## Exponential loss of superlattice contrast

### Premises and conventions

An AlGaAs–GaAs superlattice lies under an SiO$_2$ cap. Its layers are uniform in the plane, and $z$ is the growth axis. The composition $x(z,t)$ is the fraction of group III sites held by aluminium, as in Al$_x$Ga$_{1-x}$As, and $t$ is the annealing time. The derivation rests on four premises.

1. **Periodicity.** The superlattice repeats without end with period $L$, so that $x(z+L,t)=x(z,t)$ at every time.
2. **Exchange on one sublattice.** The density $N$ of group III sites is uniform and constant. Aluminium and gallium move relative to the lattice with equal and opposite fluxes,
$$J_{\rm Al}=-ND\,\frac{\partial x}{\partial z},\qquad J_{\rm Ga}=+ND\,\frac{\partial x}{\partial z},$$
where $D>0$ is the interdiffusivity.
3. **Role of the cap.** The oxide takes up gallium and thereby supplies group III vacancies. The interdiffusivity is $D=D_1c_V$, where $c_V$ is the fraction of vacant group III sites and $D_1$ is a constant at the annealing temperature. The vacant sites and the gallium taken up by the oxide are left out of the composition balance.
4. **Constant interdiffusivity.** The vacancy fraction $c_V$ is uniform in the superlattice and constant in time, and hence so is $D$.

The initial profile may have steps. It is therefore taken to be reached in the mean-square sense: the integral of $|x(z,t)-x(z,0)|^2$ over one period tends to zero as $t\to0^+$. For $t>0$ the profile is smooth.

### The diffusion equation

Consider a slice between $z$ and $z+dz$, of unit area. It holds $Nx\,dz$ aluminium atoms. Aluminium enters at the rate $J_{\rm Al}(z)$ and leaves at the rate $J_{\rm Al}(z+dz)$, so

$$N\frac{\partial x}{\partial t}=-\frac{\partial J_{\rm Al}}{\partial z}
=\frac{\partial}{\partial z}\!\left(ND\frac{\partial x}{\partial z}\right).$$

Since $N$ and $D$ do not depend on $z$, both can be taken out of the derivative, and $N$ cancels:

$$\frac{\partial x}{\partial t}=D\,\frac{\partial^2x}{\partial z^2}.$$

### Decay of each harmonic

Let $k_j=2\pi j/L$ for integer $j$, and define the Fourier coefficients

$$c_j(t)=\frac1L\int_0^L x(z,t)\,e^{-ik_jz}\,dz .$$

For $t>0$ the profile is smooth, so the time derivative may be taken inside the integral. The diffusion equation then gives

$$\frac{dc_j}{dt}=\frac DL\int_0^L\frac{\partial^2x}{\partial z^2}\,e^{-ik_jz}\,dz .$$

Integrate by parts once:

$$\frac{dc_j}{dt}=\frac DL\left[\frac{\partial x}{\partial z}e^{-ik_jz}\right]_0^L
+\frac{ik_jD}{L}\int_0^L\frac{\partial x}{\partial z}\,e^{-ik_jz}\,dz .$$

The bracket vanishes because $\partial x/\partial z$ and $e^{-ik_jz}$ both have period $L$. A second integration by parts gives

$$\frac{dc_j}{dt}=\frac{ik_jD}{L}\Big[x\,e^{-ik_jz}\Big]_0^L
+\frac{(ik_j)^2D}{L}\int_0^L x\,e^{-ik_jz}\,dz=-Dk_j^2\,c_j ,$$

where the bracket again vanishes by periodicity. Each coefficient thus obeys its own first-order equation, whose solution is a constant times $e^{-Dk_j^2t}$.

The constant follows from the initial profile. By the Cauchy–Schwarz inequality,

$$|c_j(t)-c_j(0)|^2\le\frac1L\int_0^L|x(z,t)-x(z,0)|^2\,dz ,$$

and the right side tends to zero as $t\to0^+$. The constant is therefore $c_j(0)$, and

$$\boxed{\,c_j(t)=c_j(0)\,\exp\!\left(-\frac{4\pi^2j^2Dt}{L^2}\right)\,}$$

With the decay time of the fundamental,

$$\tau=\frac{L^2}{4\pi^2D},$$

the fundamental decays as $e^{-t/\tau}$ and harmonic $j$ as $e^{-j^2t/\tau}$. The factor $j^2$ multiplies the exponent. If $c_1(0)$ and $c_j(0)$ are both nonzero, the surviving fractions obey

$$\frac{c_j(t)}{c_j(0)}=\left[\frac{c_1(t)}{c_1(0)}\right]^{j^2}.$$

For $j=0$ the exponent is zero, so the mean composition $\bar x=c_0$ is conserved. The decay factors are real and positive, so the phase of each composition wave stays fixed.

The coefficients determine the profile:

$$x(z,t)=\sum_{j=-\infty}^{\infty}c_j(0)\,e^{ik_jz}\,e^{-j^2t/\tau}.$$

Because $0\le x(z,0)\le1$, every $|c_j(0)|$ is at most 1. For any $t_0>0$, the factors $e^{-j^2t_0/\tau}$ make this series and its term-by-term derivatives converge uniformly for $t\ge t_0$. The sum is therefore a solution, and since its coefficients are fixed by the initial profile, it is the one periodic solution.

### A bound for every periodic profile

The variance of the composition over one period measures contrast without reference to particular points:

$$V(t)=\frac1L\int_0^L\big(x-\bar x\big)^2dz .$$

Parseval's theorem turns it into a sum over the harmonics:

$$V(t)=\sum_{j\ne0}|c_j(0)|^2e^{-2j^2t/\tau}.$$

Since $j^2\ge1$ in every term,

$$V(t)\le V(0)\,e^{-2t/\tau}.$$

The root-mean-square contrast $\sqrt V$ therefore falls at least as fast as $e^{-t/\tau}$, whatever the shape of the initial layers.

### Superlattice with abrupt interfaces

Let the barriers have width $w=fL$ with $0<f<1$ and composition $x_w+\Delta$, and let the wells have composition $x_w$, with $\Delta>0$. Place $z=0$ at the centre of a barrier. The profile is even in $z$, so it can be written as

$$x(z,t)=\bar x+\sum_{j=1}^{\infty}a_j(t)\cos\frac{2\pi jz}{L},\qquad \bar x=x_w+f\Delta ,$$

with $a_j=2c_j$. The constant $x_w$ does not contribute to the coefficients with $j\ge1$. The barrier gives

$$a_j(0)=\frac2L\int_{-fL/2}^{fL/2}\Delta\cos\frac{2\pi jz}{L}\,dz
=\frac{2\Delta}{\pi j}\sin(\pi jf),$$

and the boxed result gives $a_j(t)=a_j(0)e^{-j^2t/\tau}$.

Define the centre-to-centre contrast as

$$C(t)=x(0,t)-x(L/2,t).$$

At $z=0$ every cosine is 1, and at $z=L/2$ it is $(-1)^j$. The even harmonics cancel in the difference, and the odd ones count twice. With $j=2m+1$,

$$C(t)=\frac{4\Delta}{\pi}\sum_{m=0}^{\infty}
\frac{\sin[(2m+1)\pi f]}{2m+1}\,e^{-(2m+1)^2t/\tau},\qquad t>0 .$$

The first harmonic beyond the fundamental that enters this contrast is thus the third, unless $f=1/3$ or $f=2/3$, where $\sin(3\pi f)=0$ and the third harmonic is absent.

### When one exponential describes the contrast

Let $C_1$ be the first term of the series,

$$C_1(t)=\frac{4\Delta}{\pi}\sin(\pi f)\,e^{-t/\tau},$$

and write $C=C_1(1+r)$. Since $(2m+1)^2-1=4m(m+1)$,

$$r(t)=\sum_{m=1}^{\infty}\frac{\sin[(2m+1)\pi f]}{(2m+1)\sin(\pi f)}\,e^{-4m(m+1)t/\tau}.$$

Two inequalities bound this sum. First, for $0<\theta<\pi$ and every positive integer $j$, $|\sin j\theta|\le j\sin\theta$. This holds for $j=1$, and the step from $j$ to $j+1$ is

$$|\sin(j+1)\theta|=|\sin j\theta\cos\theta+\cos j\theta\sin\theta|
\le|\sin j\theta|+\sin\theta\le(j+1)\sin\theta .$$

With $\theta=\pi f$, each fraction in $r$ has magnitude at most 1. Second, $m(m+1)\ge2m$ for $m\ge1$, so each exponential is at most $q^m$ with $q=e^{-8t/\tau}$. The geometric series then gives

$$|r(t)|\le\sum_{m=1}^{\infty}q^m=\frac{q}{1-q},\qquad q=e^{-8t/\tau}.$$

At $t=\tau$ the bound is 3.36 × 10⁻⁴, for any barrier fraction. As $t$ grows, $r\to0$, and

$$\ln C(t)+\frac t\tau\;\longrightarrow\;\ln\!\left[\frac{4\Delta}{\pi}\sin(\pi f)\right].$$

A plot of $\ln C$ against $t$ therefore approaches a straight line of slope $-4\pi^2D/L^2$.

### The early stage and the intercept

The same profile can be built from diffusing barriers. A thin sheet of excess aluminium at $z'$ spreads into a normalized Gaussian of variance $2Dt$. Integration over each barrier and summation over all barriers give

$$x(z,t)=x_w+\frac\Delta2\sum_{n=-\infty}^{\infty}\left[
\operatorname{erf}\frac{z-nL+w/2}{2\sqrt{Dt}}-\operatorname{erf}\frac{z-nL-w/2}{2\sqrt{Dt}}\right].$$

Each term solves the diffusion equation, the sum has period $L$, and it reaches the initial steps in the mean-square sense. By the uniqueness found above, it equals the Fourier series.

At $z=0$ and $t\to0^+$, the two error functions with $n=0$ tend to $+1$ and $-1$. In every other pair the two arguments have the same sign, so the pair tends to zero. The barrier centre thus starts at $x_w+\Delta$. At $z=L/2$ all pairs tend to zero, and the well centre starts at $x_w$. Hence

$$C(0^+)=\Delta .$$

The late straight line, extended back to $t=0$, has instead the intercept $(4\Delta/\pi)\sin(\pi f)$. This matters when $D$ is inferred from contrast. Suppose a single exponential starting at $\Delta$ is imposed on one late reading. The apparent interdiffusivity is then

$$D_{\rm app}=\frac{L^2}{4\pi^2t}\ln\frac{\Delta}{C(t)}
=D\left\{1-\frac\tau t\ln\!\left[\frac4\pi\sin(\pi f)\right]-\frac\tau t\ln(1+r)\right\}.$$

Two readings at $t_1<t_2$ remove the intercept. Division of the two contrasts gives

$$\ln\frac{C(t_1)}{C(t_2)}=\frac{t_2-t_1}{\tau}+\ln\frac{1+r(t_1)}{1+r(t_2)} .$$

When the last logarithm is dropped, which the bound on $r$ controls,

$$D=\frac{L^2}{4\pi^2(t_2-t_1)}\ln\frac{C(t_1)}{C(t_2)} .$$

### What the premise of constant $D$ does

**Uniform but time-dependent vacancy fraction.** Let $c_V$ change with time and remain uniform in space. The integrations by parts are unchanged, and $dc_j/dt=-D(t)k_j^2c_j$. Separation of variables gives

$$c_j(t)=c_j(0)\exp\!\left[-\frac{4\pi^2j^2}{L^2}\int_0^tD(t')\,dt'\right].$$

The ratio $j^2$ between the exponents survives. As an example, let the cap build up the vacancy fraction so that $D(t)=D_\infty(1-e^{-t/\theta_V})$, with a build-up time $\theta_V$. Then

$$\int_0^tD(t')\,dt'=D_\infty\left[t-\theta_V\left(1-e^{-t/\theta_V}\right)\right].$$

For $t\gg\theta_V$ the bracket approaches $t-\theta_V$. The late decay has the rate set by $D_\infty$ and is delayed by $\theta_V$.

**Interdiffusivity that varies in space.** Let $D$ vary along $z$ with period $L$, as it does when it depends on the local composition. Write $D=\sum_pD_pe^{ik_pz}$. The flux term $D\,\partial x/\partial z$ has the coefficient $\sum_mD_{j-m}\,ik_mc_m$ at wave number $k_j$, and the outer derivative multiplies it by $ik_j$:

$$\frac{dc_j}{dt}=-k_j\sum_mk_mD_{j-m}\,c_m .$$

The harmonics are now coupled. For constant $D$ the term $m=j$ alone remains, and the earlier equation returns. For a concrete case, take $D=D_0[1+b\cos(2\pi z/L)]$ with $|b|<1$ at an instant when $x=\bar x+A\cos(2\pi z/L)$. Then

$$\frac{\partial x}{\partial t}=-\frac{4\pi^2D_0A}{L^2}\left[\cos\frac{2\pi z}{L}+b\cos\frac{4\pi z}{L}\right].$$

A second harmonic arises from a profile that had none. The independent exponential decay of the harmonics thus rests on the spatial uniformity of $D$.

### Numerical illustration

Take a model superlattice with GaAs wells and Al$_x$Ga$_{1-x}$As barriers of $x=$ 0.3. The period is 20 nm and the barrier width is 8 nm, so $f=$ 0.40 and $\Delta=$ 0.3. The stack is annealed under its SiO$_2$ cap for 1800 s. The interdiffusivity set by the vacancies is assumed to be 10⁻¹⁶ cm²/s. The results below belong to this model.

The decay time of the fundamental is

$$\tau=\frac{L^2}{4\pi^2D},\quad\text{which gives}$$

1010 s. The anneal lasts $t/\tau=$ 1.78 decay times, and the surviving fraction of the fundamental is $e^{-t/\tau}=$ 0.169. The first three harmonics compare as follows.

| Harmonic $j$ | Decay time $\tau/j^2$ (s) | $a_j$ before the anneal | $a_j$ after the anneal |
|---|---|---|---|
| 1 | 1010 | 0.182 | 0.0307 |
| 2 | 253 | 0.0561 | 4.60 × 10⁻⁵ |
| 3 | 113 | −0.0374 | −4.26 × 10⁻⁹ |

The aluminium fraction at the barrier centre has fallen from 0.3 to 0.120 $+$ 0.0308 $=$ 0.151, where the first number is the conserved mean. At the well centre it has risen from zero to 0.0893. The contrast is

$$C(t)\simeq\frac{4\Delta}{\pi}\sin(\pi f)\,e^{-t/\tau},$$

or 0.0615. The relative error of this single term is at most $q/(1-q)=$ 6.7 × 10⁻⁷.

If this one reading were forced onto an exponential starting at $\Delta$, it would give an apparent interdiffusivity of 8.92 × 10⁻¹⁷ cm²/s, which is 0.892 times the value put into the model. A second reading after 3600 s would show a contrast of 0.0104, and the two-reading formula recovers 1.00 × 10⁻¹⁶ cm²/s.

The full contrast $C(t)$ is compared with its first term $C_1(t)$ and with the exponential forced from $\Delta$ through the reading at 1800 s, for $L=$ 20 nm, $f=$ 0.40, $\Delta=$ 0.3 and $D=$ 10⁻¹⁶ cm²/s. On the logarithmic scale the full contrast starts at $\Delta$, below $C_1$, and soon joins the straight line of $C_1$. The forced exponential starts at the same $\Delta$ but falls less steeply than this line, and meets it only at the reading.

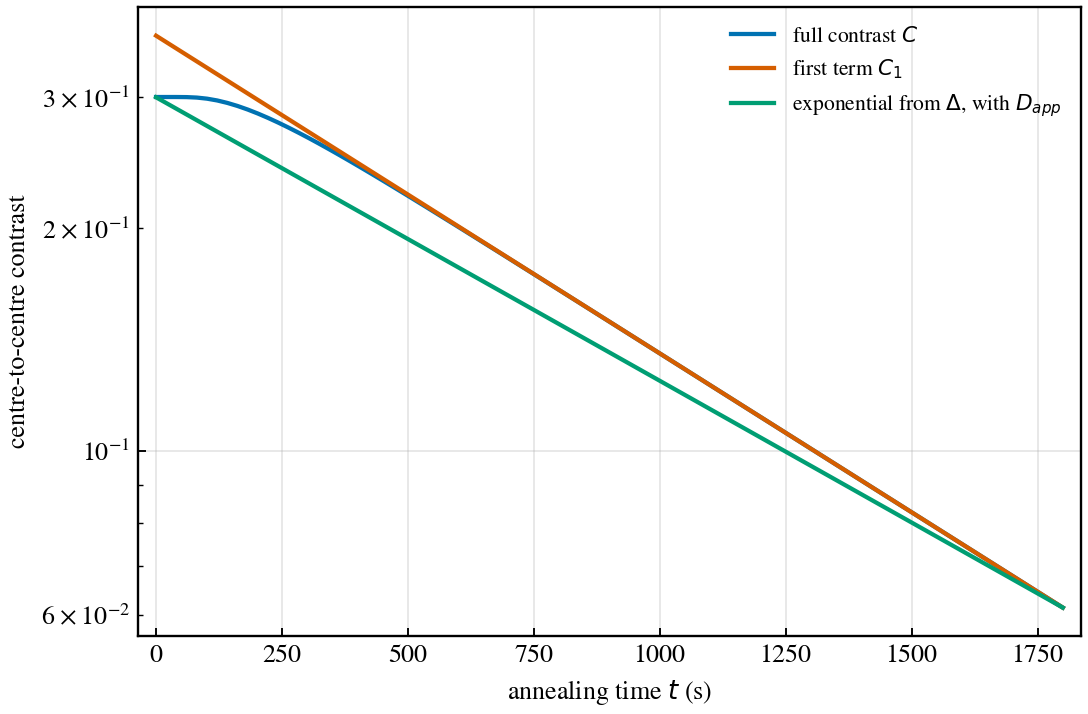

The time needed to bring the contrast down to a chosen value $C_f=$ 0.01 follows by solving $C_1(t_f)=C_f$:

$$t_f=\tau\ln\!\left[\frac{4\Delta\sin(\pi f)}{\pi C_f}\right],$$

which is 3640 s. At the same $D$, $f$ and $\Delta$, a superlattice with half the period would reach this contrast in one quarter of the time, 910 s, because $\tau$ is proportional to $L^2$.